Reduction of the Dirac equation to 1+1 dimensions: the assumption that V depends on x alone

For a potential energy V(x), the four-component Dirac equation splits into two copies of

H = σx px + M σz + V(x),   M = √(m² + p⊥²).   (1)

Where V is constant, a plane wave of energy E and wave number k has lower/upper = k/(E − V + M), and its current j = ψ†σxψ has the direction of k/(E − V). The assumption examined below is that V does not vary across the direction of motion.

On the symbols.

The starting Hamiltonian is

H₄ = αx px + αy py + αz pz + βm + V.

The four Hermitian matrices αx, αy, αz, β anticommute in pairs and square to 1, and σx, σy, σz are the Pauli matrices. V multiplies the unit matrix, and there is no vector potential. Units are such that ħ = v = 1, where v is the limiting speed in the equation. We write p⊥² = py² + pz² and take M > 0.

On "splits into two copies".

If V depends on x alone, py and pz commute with H₄ and can be replaced by numbers. The three terms without px or V then combine into one constant matrix,

αy py + αz pz + βm = M B,   with B² = 1 and αx B = −B αx.

Because αx anticommutes with B, it maps the eigenspace B = +1 onto the eigenspace B = −1, so each has dimension two. Choose orthonormal vectors e₁, e₂ in the first. On each of the pairs (e₁, αx e₁) and (e₂, αx e₂), αx acts as σx and B acts as σz, which gives (1). "Upper" and "lower" mean the components along the two members of such a pair.

On "lower/upper" and "direction".

Put ε = E − V and ψ = (a, b) exp(ikx). The two rows of (1) read kb = (ε − M)a and ka = (ε + M)b. For real k ≠ 0 they give

ε² = k² + M²,   r₀ = b/a = k/(ε + M).   (2)

The time-dependent equation gives ∂(ψ†ψ)/∂t + ∂(ψ†σxψ)/∂x = 0, which identifies the current. Since (ε + M)² + k² = 2ε(ε + M), the current at unit density is

j = 2r₀/(1 + r₀²) = k/ε.   (3)

On the branch ε < −M the current therefore runs against k.

Where the assumption enters.

It enters at the replacement of py and pz by numbers. If V depends on y, then [py, H₄] = −i ∂V/∂y, and states of different py are coupled. Both M and B depend on py, so no single mass and no single basis serve for the whole state.

The doubling survives in the planar problem, pz = 0. The Hermitian matrix Λ = −iαxαyβ squares to 1 and commutes with αx, αy and β. Its eigenvalues τ = ±1 label two blocks,

H = σx px + σy py + τm σz + V(x, y),   (4)

for any V(x, y). What is lost with the assumption is the step from the two coordinates of (4) to the single coordinate of (1).

The tube, and a potential that breaks the assumption.

Roll the plane into a cylinder of radius R, with x along the axis and y = Rθ. From here on, lengths are in units of R and energies in units of ħv/R. Impose ψ(θ + 2π) = exp(2πiν) ψ(θ). The transverse momentum then takes the values κ = n + ν with integer n, and each value defines a subband with M = √(m² + κ²).

The assumed model of a semiconducting carbon nanotube has m = 0 and ν = τ/3, the two blocks standing for two valleys. The energies found below are even in κ, so it suffices to follow τ = +1. Its lowest subband has κ = 1/3 and the next has κ = −2/3. We carry m along for now, to see what becomes of both parts of M.

Let a uniform field F point across the tube, toward θ = 0. F is prescribed and is the total field acting on the electron, whose charge is −e. The potential energy on the wall gains the term eFR cos θ. On a stretch where the remaining potential V₀ is constant, k is conserved, and ε = E − V₀ is an eigenvalue of

σx k + σy (−i ∂/∂θ) + m σz + u cos θ,   u = eFR²/(ħv).   (5)

We expand in u, with the premise that 2κ is not an integer. The levels at a given k are then nondegenerate, since no other subband has the same κ².

The first correction to the state.

Write H(κ) = σx k + σy κ + m σz, and let χ be a normalised spinor with H(κ)χ = ε₀χ, so that ε₀² = k² + m² + κ². The term u cos θ connects κ to κ + 1 and κ − 1, each with amplitude u/2. The square of H(κ ± 1) is a multiple of the unit matrix and exceeds ε₀² by 1 ± 2κ. Hence

[ε₀ − H(κ ± 1)]⁻¹ = −[ε₀ + H(κ ± 1)]/(1 ± 2κ).

This inverse includes both the positive and the negative branch of the neighbouring subband. With H(κ ± 1) = H(κ) ± σy, first-order perturbation theory gives

ψ = exp(ikx + iκθ) [χ + exp(iθ) χ₊ + exp(−iθ) χ₋],

χ± = −(u/2)(2ε₀ ± σy)χ/(1 ± 2κ).   (6)

The anticommutator of H(κ) with σy is 2κ, so χ†σyχ = κ/ε₀. The weight of the two admixtures is then

w = u²/2 + u²(k² + m²)[1/(1 + 2κ)² + 1/(1 − 2κ)²].   (7)

The expansion is made under the premise w ≪ 1, which restricts k as well as u.

What becomes of lower/upper.

Take m = 0 and κ > 0. Then B = σy, so σy is +1 on the upper component and −1 on the lower. The terms of (6) that contain 2ε₀ multiply both components alike and drop out of the ratio at first order. The terms that contain σy add up to −u(i sin θ − 2κ cos θ)σyχ/(1 − 4κ²). Therefore

lower/upper = r₀ [1 + 2u(i sin θ − 2κ cos θ)/(1 − 4κ²)] + O(u²).   (8)

The ratio now varies around the circumference, in modulus as cos θ and in phase as sin θ.

The first correction to the energy.

A rotation by π reverses the sign of u and leaves the spectrum unchanged, so each level is even in u. The second-order shift is (u/2)χ†(χ₊ + χ₋), or

δε = −(u²/4)[(2ε₀ + κ/ε₀)/(1 + 2κ) + (2ε₀ − κ/ε₀)/(1 − 2κ)].

Over the common denominator 1 − 4κ², the bracket has the numerator 4ε₀ − 4κ²/ε₀ = 4(k² + m²)/ε₀. Thus

δε = −u²(k² + m²)/[ε₀(1 − 4κ²)].   (9)

Adding 2ε₀δε to ε₀² gives

ε² = κ² + η₂(k² + m²) + O(u⁴),   η₂ = 1 − 2u²/(1 − 4κ²).   (10)

To this order the spectrum keeps the form (2), with the speed along the axis changed from v to v√η₂ and M² changed to κ² + η₂m². The part of M that comes from transverse momentum is unchanged. For m = 0 the field therefore alters the curvature of the subband and leaves its edge in place.

What becomes of the current.

The derivative of (5) with respect to k is σx. By the Hellmann–Feynman theorem, the current averaged around the circumference, at unit mean density, is dε/dk. Equation (10) gives

j = η₂k/ε + O(u⁴),

and the relative change at fixed k is

δj/j = −u²[2 − (k² + m²)/ε₀²]/(1 − 4κ²).   (11)

Where η₂ is positive, the current truncated at order u², η₂k/ε, has the direction of k/ε.

The terms beyond u².

For m = 0 the neighbourhood of k = 0 can be treated at any u. At k = 0, σy commutes with (5). For its eigenvalue s = ±1 the equation is −is ∂ψ/∂θ + u cos θ ψ = εψ, with solutions

ψ ∝ exp(iκθ − isu sin θ),   ε = sκ.

The factor containing u is periodic, so the allowed κ are the same as before. The levels at k = 0 are thus independent of u.

Now treat σx k as the perturbation. It reverses s, and so connects the state (+1, κ) to the states (−1, κ + l), with l any integer. The energy denominator is 2κ + l. Up to a phase, the matrix element is k times the mean of exp(−ilθ − 2iu sin θ) over θ, which has the modulus of the Bessel function Jₗ(2u). Second-order perturbation theory in k gives

ε = κ + k² Σ Jₗ(2u)²/(2κ + l) + O(k⁴),

with the sum over all integers l. The state (−1, κ) has the opposite energy. Squaring, and pairing l with −l, we obtain ε² = κ² + ηk² + O(k⁴), where

η = J₀(2u)² + 8κ² Σ Jₗ(2u)²/(4κ² − l²),   l = 1, 2, 3, …   (12)

Through fourth order, J₀(2u)² = 1 − 2u² + 3u⁴/2, J₁(2u)² = u² − u⁴ and J₂(2u)² = u⁴/4. Hence

η = 1 − 2u²/(1 − 4κ²) + 6u⁴/[(1 − 4κ²)(4 − 4κ²)] + O(u⁶).   (13)

The u² term reproduces (10) by a second route. The next term is −3u²/(4 − 4κ²) times that term.

The size for a diameter of 1.4 nm.

Take an assumed speed v = 10⁶ m/s and an assumed field F = 0.1 V/nm. The numbers that follow belong to this model. The energy unit is ħv/R = 940 meV, and the lowest subband begins at Δ = ħv/(3R) = 313 meV above V₀. Its band-edge effective mass is m* = Δ/(ηv²), which at zero field is 0.0551 electron masses. The transverse potential has the amplitude eFR = 70 meV, so u = 0.0744.

For κ = 1/3, equation (8) makes the modulus of lower/upper vary around the tube with a relative amplitude 12u/5, or 17.9 %. Its phase varies with an amplitude 18u/5 = 0.268 rad. Both are first-order values.

By (10), η₂ = 1 − 18u²/5 in this subband. To order u² the axial speed falls by 0.998 % and the effective mass rises by 2.00 %. For κ = −2/3 the denominator 1 − 4κ² is negative and η₂ = 1 + 18u²/7, so the effective mass of the second subband falls by 1.43 %.

Away from the edge, take the electron state of the lowest subband with ħvk = Δ, that is, k = 0.476 nm⁻¹ and ε₀ = 443 meV. The admixed weight (7) is 0.853 %, and the current (11) is lowered by 1.50 %. Equation (9) lowers the energy by 2.21 meV. Numerical diagonalisation of (5) in the subbands n = −6, …, 6 lowers it by 2.19 meV.

At the band edge, the fourth-order term of (13) is 0.468 % of the second-order term in magnitude. The table compares the first correction with the full sum (12) for the lowest subband at four assumed fields.

F (V/nm)   |   u   |   1 − η₂ (%)   |   1 − η (%)
0.05   |   0.0372   |   0.499   |   0.498
0.1   |   0.0744   |   2.00   |   1.99
0.2   |   0.149   |   7.98   |   7.83
0.4   |   0.298   |   31.9   |   29.6

Where the direction rule is reversed.

Near k = 0 the current is j = ηk/ε + O(k³) at any u. For κ = 1/3 the sum (12) passes from positive to negative values at u = 0.622, which in this model is a field of 0.835 V/nm. Just above that field the two levels at k = 0 are still 2Δ apart, but the electron branch has a local maximum there, and the current at small k runs opposite to k/(E − V₀).

The coefficient η is plotted against u for the lowest subband, with κ = 1/3 and m = 0, as the full sum (12) and as its expansions through u² and u⁴. The three curves agree at weak fields; at stronger ones η₂ falls below the full sum and the fourth-order form (13) stays above it. The full sum changes sign at u = 0.622, whereas η₂ would put the reversal of the current too early, at u = 0.527.

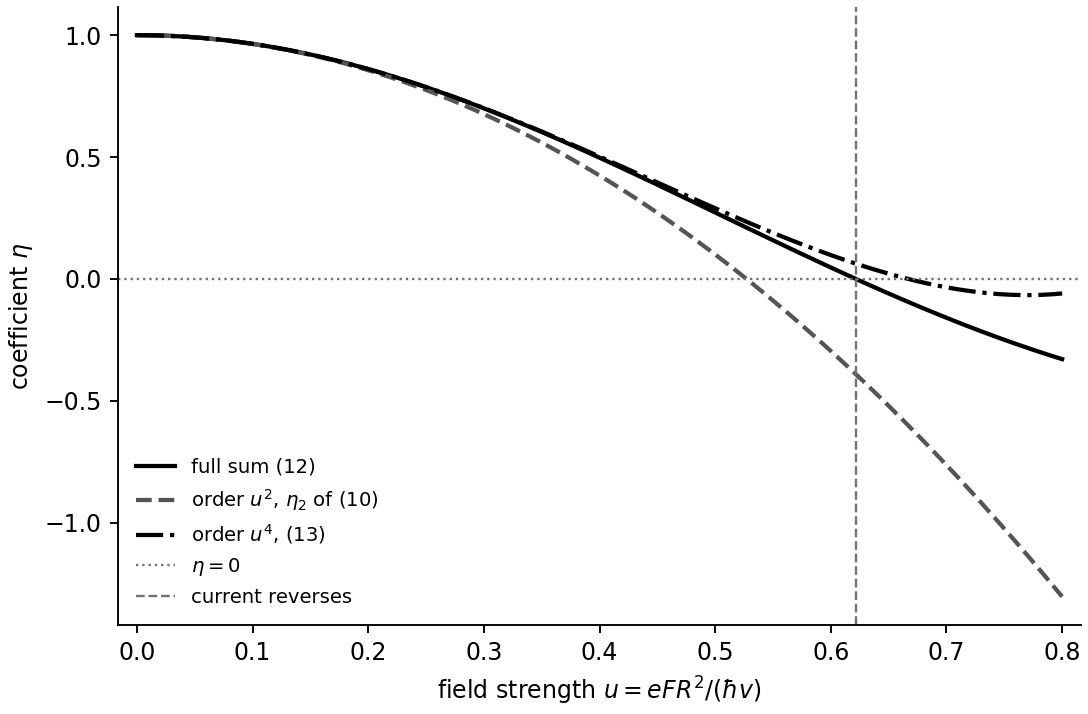

